Dear colleague,

For its motion normal to the plane, I model your suspended two-dimensional channel as a square net of atoms under tension. In an infinite net of this kind the mean square displacement of a single atom diverges, while the relative displacement of two atoms stays finite. The problem below therefore asks for relative motion first. It then adds a third dimension, where one atom alone has a finite answer.

\section*{Problem}

A model net has one atom of assumed mass 100 amu on each site of a square lattice with assumed spacing 0.4 nm. A fixed frame holds it under an assumed tension $\sigma=2$ N/m (force per unit length of a cut along a lattice direction). Nearest neighbours are joined by central bonds, and no other forces act. The temperature is 300 K. Treat the net as infinite and the motion as harmonic.

\begin{enumerate}
\item[(a)] Find the spring constant $K$ that couples the normal displacements of neighbours.
\item[(b)] Find the root-mean-square (rms) relative normal displacement of two nearest neighbours and of two atoms across the diagonal of a square, with classical statistics.
\item[(c)] Bound the quantum contribution to these results.
\item[(d)] What is the smallest tension that keeps the rms relative displacement of nearest neighbours at or below 0.02 nm?
\item[(e)] Identical nets are now stacked site above site with layer spacing $a$. Neighbouring layers are joined by vertical bonds whose spring constant is assumed equal to $K$. Find the classical rms normal displacement of one atom, and the covariance of the displacements of two atoms that lie 10 spacings apart along a lattice axis.
\end{enumerate}

\section*{Solution}

\subsection*{(a) From tension to spring constant}

Let a bond of length $\ell$ have energy $v(\ell)$, and let $\tau=v'(a)$ be the force that it carries at rest. If its ends differ in height by $\Delta$, its length is $\sqrt{a^2+\Delta^2}=a+\Delta^2/(2a)+O(\Delta^4)$, so its energy rises by $\tau\Delta^2/(2a)$ to second order. Terms linear in the in-plane displacements cancel, because opposite bonds pull equally on each atom. Products of in-plane and normal displacements first appear at third order. The normal displacements $u$ thus have the energy
\begin{equation}
V=\frac K2\sum_{\mathrm{bonds}}(u_i-u_j)^2,\qquad K=\frac{\tau}{a}.
\label{energy}
\end{equation}
A cut along a lattice direction crosses one bond per length $a$, so $\sigma=\tau/a$ and
\begin{equation}
K=\sigma=2\ \mathrm{N/m}=125\ \mathrm{meV}/\mbox{\AA}^2 .
\end{equation}
The spacing has dropped out.

\subsection*{The static Green's function}

Take $N$ sites with periodic boundary conditions in $d$ dimensions. Label the sites by integer vectors $\mathbf n$, and write $\theta_i=k_ia$ for the phase advance per site. A plane wave is an eigenvector of the force-constant matrix of (\ref{energy}), with eigenvalue
\begin{equation}
\lambda(\theta)=K\sum_{i=1}^{d}(2-2\cos\theta_i)=m\omega^2 .
\label{lambda}
\end{equation}
I hold the centre of mass fixed, which removes the mode $\theta=0$. The static Green's function is the inverse of the force-constant matrix on the remaining modes:
\begin{equation}
G(\mathbf n)=\frac1N\sum_{\theta\neq0}\frac{\cos(\theta\cdot\mathbf n)}{\lambda(\theta)} .
\label{green}
\end{equation}
With this sign convention $G(0)$ is positive. Its unit is m/N, a displacement per force.

Each mode is a harmonic oscillator in thermal equilibrium. With $y=\hbar\omega/(2k_BT)$ its mean square amplitude is
\begin{equation}
\langle|u_\theta|^2\rangle=\frac{\hbar}{2\omega m}\coth y=\frac{k_BT}{\lambda}\,y\coth y .
\label{mode}
\end{equation}
The classical value has $y\coth y$ replaced by 1. Summing over modes gives, for the relative displacement,
\begin{equation}
C(\mathbf n)=\langle(u_0-u_{\mathbf n})^2\rangle
=\frac2N\sum_{\theta\ne0}[1-\cos(\theta\cdot\mathbf n)]\,\langle|u_\theta|^2\rangle ,
\label{relative}
\end{equation}
and therefore, classically,
\begin{equation}
C_{\mathrm{cl}}(\mathbf n)=2k_BT\,[G(0)-G(\mathbf n)] .
\label{classical}
\end{equation}

\subsection*{Laplace integral and Bessel functions}

For large $N$ the sum in (\ref{green}) becomes an average over all phases $\theta_i$. Write $1/\lambda=\int_0^\infty e^{-\lambda t}\,dt$ and set $s=2Kt$. The exponential factorises over the directions, and each factor follows from
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}e^{s\cos\theta}\cos(n\theta)\,d\theta=I_n(s),
\end{equation}
where $I_n$ is the modified Bessel function. The result is
\begin{equation}
G(\mathbf n)=\frac1{2K}\int_0^\infty\prod_{i=1}^{d}\left[e^{-s}I_{n_i}(s)\right]ds .
\label{laplace}
\end{equation}
At large $s$ each bracket tends to $1/\sqrt{2\pi s}$. For $d=2$ the integrand then falls as $1/(2\pi s)$, so $G(0)$ diverges logarithmically. This is the divergence of the single-atom displacement. In the difference $G(0)-G(\mathbf n)$ the phase average has the bounded, non-negative integrand $[1-\cos(\theta\cdot\mathbf n)]/\lambda$. It is finite, and the two integrands of (\ref{laplace}) may be subtracted before integrating.

\subsection*{(b) Neighbours and diagonal pairs}

Two derivatives do the work: $I_0'=I_1$ and $I_1'=I_0-I_1/s$. For nearest neighbours in the plane,
\begin{equation}
e^{-2s}(I_0^2-I_0I_1)=-\frac12\frac{d}{ds}\left[e^{-2s}I_0^2\right].
\end{equation}
The bracket falls from 1 at $s=0$ to 0 at infinity, so the integral is $1/2$ and
\begin{equation}
G(0)-G(1,0)=\frac1{4K}.
\label{near}
\end{equation}
For the diagonal pair, differentiation confirms that
\begin{equation}
e^{-2s}(I_0^2-I_1^2)=\frac{d}{ds}\left[s\,e^{-2s}(I_0+I_1)^2\right].
\label{diagderiv}
\end{equation}
This bracket vanishes at $s=0$. At infinity $I_0+I_1$ approaches $2e^s/\sqrt{2\pi s}$, so the bracket tends to $4/(2\pi)$. Hence
\begin{equation}
G(0)-G(1,1)=\frac1{\pi K}.
\label{diag}
\end{equation}

Insert both into (\ref{classical}) with $k_BT=25.9$ meV. The energy unit cancels and an area remains:
\begin{equation}
C_{\mathrm{cl}}(1,0)=\frac{k_BT}{2K}
=\frac{25.9\ \mathrm{meV}}{250\ \mathrm{meV}/\mbox{\AA}^2}
=0.104\ \mbox{\AA}^2,
\end{equation}
\begin{equation}
C_{\mathrm{cl}}(1,1)=\frac{2k_BT}{\pi K}=0.132\ \mbox{\AA}^2 .
\end{equation}
The rms relative displacements are 0.0322 nm for nearest neighbours and 0.0363 nm for diagonal pairs. Divided by the spacing, the first gives an rms bond slope of 0.0804. The ratio of the two mean squares is $4/\pi$, whatever the tension and temperature. If you can measure both pairs, this ratio tests the model without a fitted parameter.

\subsection*{(c) The quantum contribution}

The partial-fraction series of the hyperbolic cotangent gives
\begin{equation}
y\coth y=1+\sum_{j=1}^{\infty}\frac{2y^2}{y^2+j^2\pi^2}.
\end{equation}
Every term is positive. Dropping $y^2$ from the denominators can only raise the sum, and $\sum_j 1/j^2=\pi^2/6$, so
\begin{equation}
1\le y\coth y\le1+\frac{y^2}{3}.
\label{bounds}
\end{equation}
In (\ref{mode}) the term $y^2/3$ adds $\hbar^2/(12mk_BT)$ to each mode, with no dependence on $\lambda$. The average of $1-\cos(\theta\cdot\mathbf n)$ over all phases is 1 for two different sites. Equation (\ref{relative}) then yields
\begin{equation}
C_{\mathrm{cl}}(\mathbf n)\le C(\mathbf n)\le C_{\mathrm{cl}}(\mathbf n)+q,\qquad
q=\frac{\hbar^2}{6mk_BT}=2.69 \times 10^{-4}\ \mbox{\AA}^2 .
\label{quantum}
\end{equation}
The quantum contribution raises the mean square by at most 0.26 per cent for nearest neighbours and by at most 0.20 per cent for diagonal pairs.

\subsection*{(d) The tension that you need}

Call the permitted rms value $\delta=0.02$ nm. The lower bound in (\ref{quantum}) requires $k_BT/(2\sigma)\le\delta^2$, so the tension must be at least
\begin{equation}
\sigma_1=\frac{k_BT}{2\delta^2}=5.18\ \mathrm{N/m}.
\end{equation}
The upper bound shows that the condition is met once $k_BT/(2\sigma)+q\le\delta^2$, that is, from
\begin{equation}
\sigma_2=\frac{k_BT}{2(\delta^2-q)}=5.21\ \mathrm{N/m}
\end{equation}
upwards. The smallest sufficient tension of the model lies between $\sigma_1$ and $\sigma_2$.

The curve for nearest neighbours falls to the permitted value $\delta=0.02$ nm at $\sigma_1$, while the diagonal pairs reach the same value only at a higher tension. Plotted are the classical rms relative displacements from part (b) against the tension, with the temperature held at 300 K.

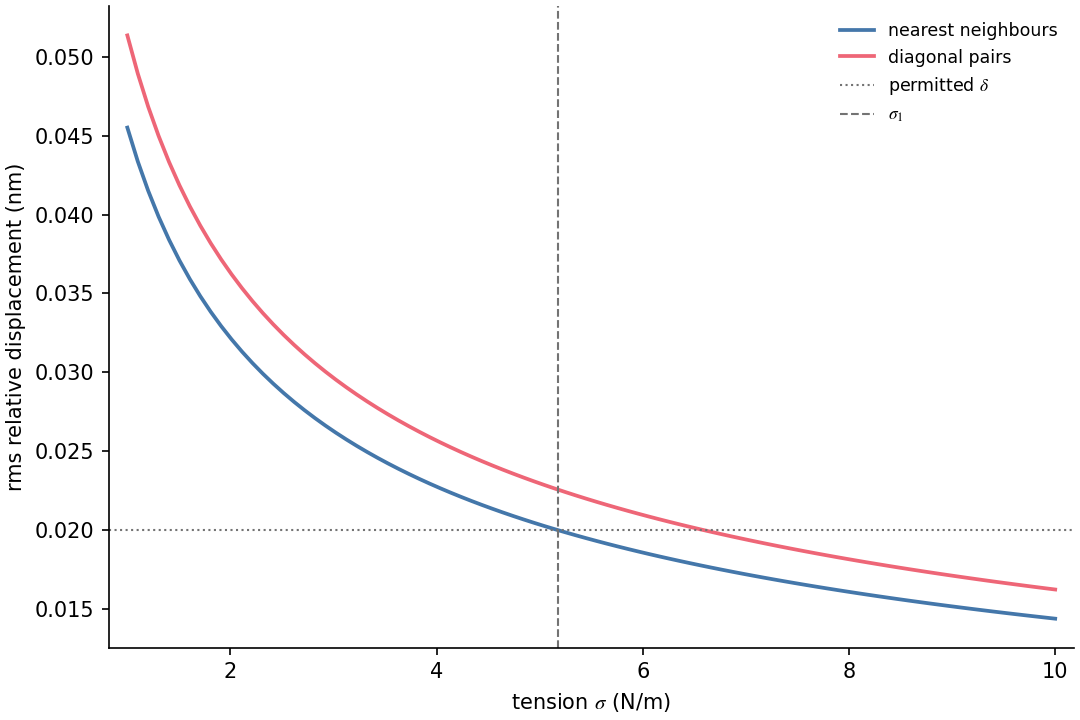

\subsection*{(e) The stack}

A height difference between the ends of a vertical bond changes its length directly. With equal spring constants in all three directions, (\ref{energy}) becomes the energy of a simple cubic lattice with one displacement component per site, and (\ref{laplace}) holds with $d=3$. Its integrand at $\mathbf n=0$ now falls as $s^{-3/2}$, so $G(0)$ is finite:
\begin{equation}
G(0)=\frac{W}{6K},\qquad W=3\int_0^\infty\left[e^{-s}I_0(s)\right]^3ds .
\end{equation}
This $W$ is Watson's integral for the simple cubic lattice, with the known closed form
\begin{equation}
W=\frac{\sqrt6}{32\pi^3}\,
\Gamma\!\left(\frac1{24}\right)\Gamma\!\left(\frac5{24}\right)
\Gamma\!\left(\frac7{24}\right)\Gamma\!\left(\frac{11}{24}\right)=1.5164.
\end{equation}
The classical mean square displacement of one atom is
\begin{equation}
\langle u^2\rangle=k_BT\,G(0)=\frac{W k_BT}{6K}=0.0523\ \mbox{\AA}^2,
\end{equation}
which is an rms displacement of 0.0229 nm.

For two distant atoms the long-wavelength modes decide. Within the range of phases, $1/\lambda$ is singular at $\theta=0$ alone, where it behaves as $1/(K|\theta|^2)$. The three-dimensional Fourier transform of this singular term gives the leading behaviour at large separation $R=a|\mathbf n|$:
\begin{equation}
G(\mathbf n)\to\int\frac{d^3\theta}{(2\pi)^3}\,\frac{e^{i\theta\cdot\mathbf n}}{K|\theta|^2}
=\frac{a}{4\pi KR}.
\label{far}
\end{equation}
At 10 spacings, $R=4$ nm, and the classical covariance from this leading term is
\begin{equation}
\langle u_0u_{\mathbf n}\rangle=k_BT\,G(\mathbf n)\simeq\frac{k_BT\,a}{4\pi KR}=0.00165\ \mbox{\AA}^2 .
\end{equation}
A numerical evaluation of (\ref{laplace}) at this separation gives a covariance of 0.00165 \AA$^2$. Divided by $\langle u^2\rangle$, the leading term gives a correlation coefficient of 0.0315.

With best wishes,

your colleague in theory